## Appendix: Parameters of the self-consistent current limit, inferred from pulsed-line data

### Model

A long, uniformly heated model line stands for a cobalt local line in a dense wiring layer. It carries unipolar rectangular pulses of peak current density $j$ and duty $d$, so that $j_{\rm avg}=dj$ and $s\equiv j_{\rm rms}^2=dj^2$. Its resistivity is $r(T)=r_0[1+\beta(T-T_0)]$ with $\beta>0$. It loses the power $G(T-T_0)$ per volume to a substrate at $T_0$, where the constant $G$ applies with all neighbouring lines driven alike.

The pulse period is taken in the limit short compared with the thermal time $C/G$, where $C$ is the heat capacity per volume. The line temperature $T$ is then constant over a period, and the averaged heat balance is

$$s\,r(T)=G(T-T_0).\tag{1}$$

The electromigration lifetime is taken to follow Black's law with exponent 2, being proportional to $j_{\rm avg}^{-2}\exp(Q/k_BT)$ with activation energy $Q>0$. Let $j_0$ be the average density that gives the target lifetime at a reference temperature $T_r$. Requiring the same lifetime at $T$, and using $j_{\rm avg}^2=ds$ with (1), gives

$$j_{\rm avg}^2=\frac{d\,G\,(T-T_0)}{r(T)}=j_0^2\exp\left[\frac{Q}{k_B}\left(\frac1T-\frac1{T_r}\right)\right].\tag{2}$$

The middle expression rises with $T$ and the last one falls, so there is at most one root above $T_0$. That root fixes the limiting $j$.

### Data

Take $T_r=T_0$ = 380 K. The values $r_0$ = 2 × 10⁻⁷ Ω m and $\beta$ = 0.001 K⁻¹ are assumed and treated as free of error, so the inferred parameters belong to the model and not to cobalt. The following limits, all for the same target lifetime, are made for the exercise.

| $i$ | Duty $d_i$ | Limiting peak density $j_i$ (A/cm²) |
|---|---|---|
| 1 | 1 | 2.654 × 10⁶ |
| 2 | 0.03 | 4.141 × 10⁷ |
| 3 | 0.001 | 3.609 × 10⁸ |

Each $j_i$ has an independent relative standard error $\sigma$ = 0.2 %. A further made-up reading gives the fractional resistance rise at the third limit, $x=r(T_3)/r_0-1$ = 0.0549, with independent standard error $\sigma_x$ = 0.0005. The unknowns are $G$, $Q$ and $j_0$.

### Inversion of the currents alone

For $G>\beta r_0s$, equation (1) gives the temperature rise

$$\theta=T-T_0=\frac{r_0s}{G-\beta r_0s}.\tag{3}$$

Equation (2) then becomes

$$2\ln\frac{j_0}{j_{\rm avg}}=L\equiv\frac{Q}{k_B}\left(\frac1{T_0}-\frac1T\right)=\frac{bs}{1+cs},\tag{4}$$

$$b=\frac{Qr_0}{k_BGT_0^2},\qquad c=\frac{(1-\beta T_0)\,r_0}{GT_0}.$$

Differences between two readings remove $j_0$:

$$m_{ik}\equiv\frac{2\ln(j_{{\rm avg},i}/j_{{\rm avg},k})}{s_k-s_i}=\frac{b}{(1+cs_i)(1+cs_k)}.$$

The ratio $\lambda=m_{12}/m_{23}=(1+cs_3)/(1+cs_1)$ also removes $b$. Hence

$$c=\frac{\lambda-1}{s_3-\lambda s_1},\qquad b=m_{12}(1+cs_1)(1+cs_2),$$

$$G=\frac{(1-\beta T_0)\,r_0}{cT_0},\qquad Q=k_BT_0(1-\beta T_0)\frac bc,\qquad j_0=j_{{\rm avg},1}\,e^{L_1/2}.$$

The data give $\lambda$ = 1.090; the resulting parameters stand in the table below. The inversion requires $\beta T_0\ne1$. For $\beta T_0=1$ the constant $c$ vanishes, and limits at any number of duties fix $j_0$ and $Q/G$ without separating $Q$ from $G$.

### Propagation of errors

All errors are carried to first order. Write $\varepsilon_i=\delta\ln j_i$. Since $\theta$ depends on $s/G$, equation (3) gives

$$\delta\theta_i=\theta_i(1+\beta\theta_i)(2\varepsilon_i-\delta\ln G).$$

Varying (4) then yields

$$2(1+K_i)\,\varepsilon_i=2\,\delta\ln j_0-L_i\,\delta\ln Q+K_i\,\delta\ln G,\tag{5}$$

$$K_i=\frac{Q\,\theta_i(1+\beta\theta_i)}{k_BT_i^2}.$$

Let $J$ be the matrix with rows $(2,\,-L_i,\,K_i)/[2(1+K_i)]$. The errors of $(\ln j_0,\ln Q,\ln G)$ are $J^{-1}\varepsilon$, with covariance $\sigma^2(J^{\mathsf T}J)^{-1}$.

The last two columns of $J$ would be proportional, and $J$ singular, if the ratio

$$\frac{K_i}{L_i}=1-(1-\beta T_0)\frac{\theta_i}{T_i}$$

were the same for all readings. Here it runs from 0.995 to 0.913. The relative error of $Q$ is consequently 80 times $\sigma$, whereas $Q/G$ is fixed to 1.4 %.

A common calibration error, $\varepsilon_i=\varepsilon$, acts differently. Equation (5) is then solved by $\delta\ln j_0=\varepsilon$, $\delta\ln G=2\varepsilon$ and $\delta\ln Q=0$, so the activation energy is unaffected.

### Inversion with the resistance reading

The reading $x$ supplies $\theta_3=x/\beta$. Equation (1) then gives $G$, equation (3) gives $T_1$, and readings 1 and 3 give $Q$:

$$G=\beta r_0s_3\frac{1+x}{x},\qquad Q=\frac{2k_B\ln(j_{{\rm avg},1}/j_{{\rm avg},3})}{1/T_1-1/T_3}.$$

Again $j_0=j_{{\rm avg},1}e^{L_1/2}$, with $L_i$ and $K_i$ now evaluated at the new parameters.

With $\eta=\delta x/[x(1+x)]$, the error of $G$ is $\delta\ln G=2\varepsilon_3-\eta$. Inserting this into the difference of (5) for $i=3$ and $i=1$ gives

$$\delta\ln Q=\frac{2(1+K_1)(\varepsilon_1-\varepsilon_3)-(K_3-K_1)\,\eta}{L_3-L_1}.$$

With $\sigma_\eta=\sigma_x/[x(1+x)]$, the relative variances are

$$\frac{\sigma_G^2}{G^2}=4\sigma^2+\sigma_\eta^2,\qquad\frac{\sigma_Q^2}{Q^2}=\frac{8(1+K_1)^2\sigma^2+(K_3-K_1)^2\sigma_\eta^2}{(L_3-L_1)^2}.$$

The error of $j_0$ follows by inserting $\delta\ln G$ and $\delta\ln Q$ into (5) for $i=1$ and adding the contributions of $\varepsilon_1$, $\varepsilon_3$ and $\eta$ in quadrature.

| Parameter | From $j_1,j_2,j_3$ | Standard error (%) | From $j_1,j_3,x$ | Standard error (%) |
|---|---|---|---|---|
| $G$ (W m⁻³ K⁻¹) | 4.4 × 10¹³ | 17 | 5.01 × 10¹³ | 0.95 |
| $Q$ (eV) | 0.99 | 16 | 1.099 | 0.81 |
| $j_0$ (A/cm²) | 3.01 × 10⁶ | 0.35 | 3.004 × 10⁶ | 0.27 |

The two values of $Q$ differ by less than the standard error of the first, and the resistance reading reduces the relative error of $Q$ by a factor of 20.

Reading 2 does not enter the second inversion and therefore tests it. Solving (2) at $d_2$ with the second parameter set gives a rise of 21.1 K and a limit of 4.148 × 10⁷ A/cm². This differs from the reading by 0.16 %, which is less than $\sigma$.

The plot below shows the limiting peak density from (2) against the duty for both parameter sets at $T_0$ = 380 K, together with the three readings. Self-heating holds the limit below $j_0/d$, drawn for the second set, by a factor that grows from 1.13 at $d_1$ to 8.3 at $d_3$. The two solutions are indistinguishable on this scale although their activation energies are 0.99 and 1.10 eV, which illustrates why the currents alone fix $Q$ so poorly.

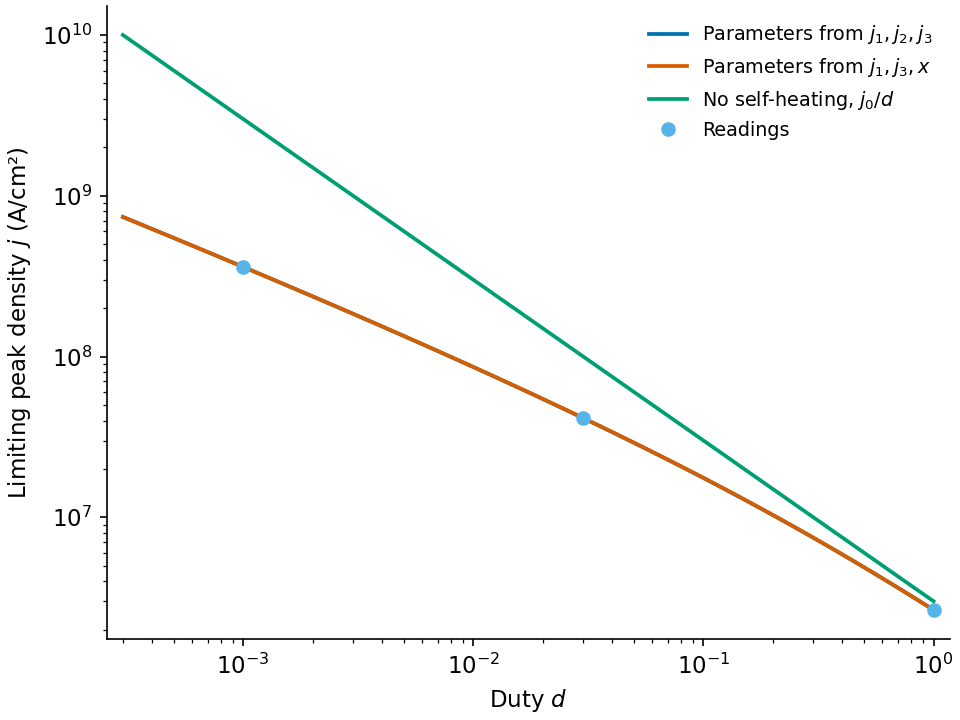

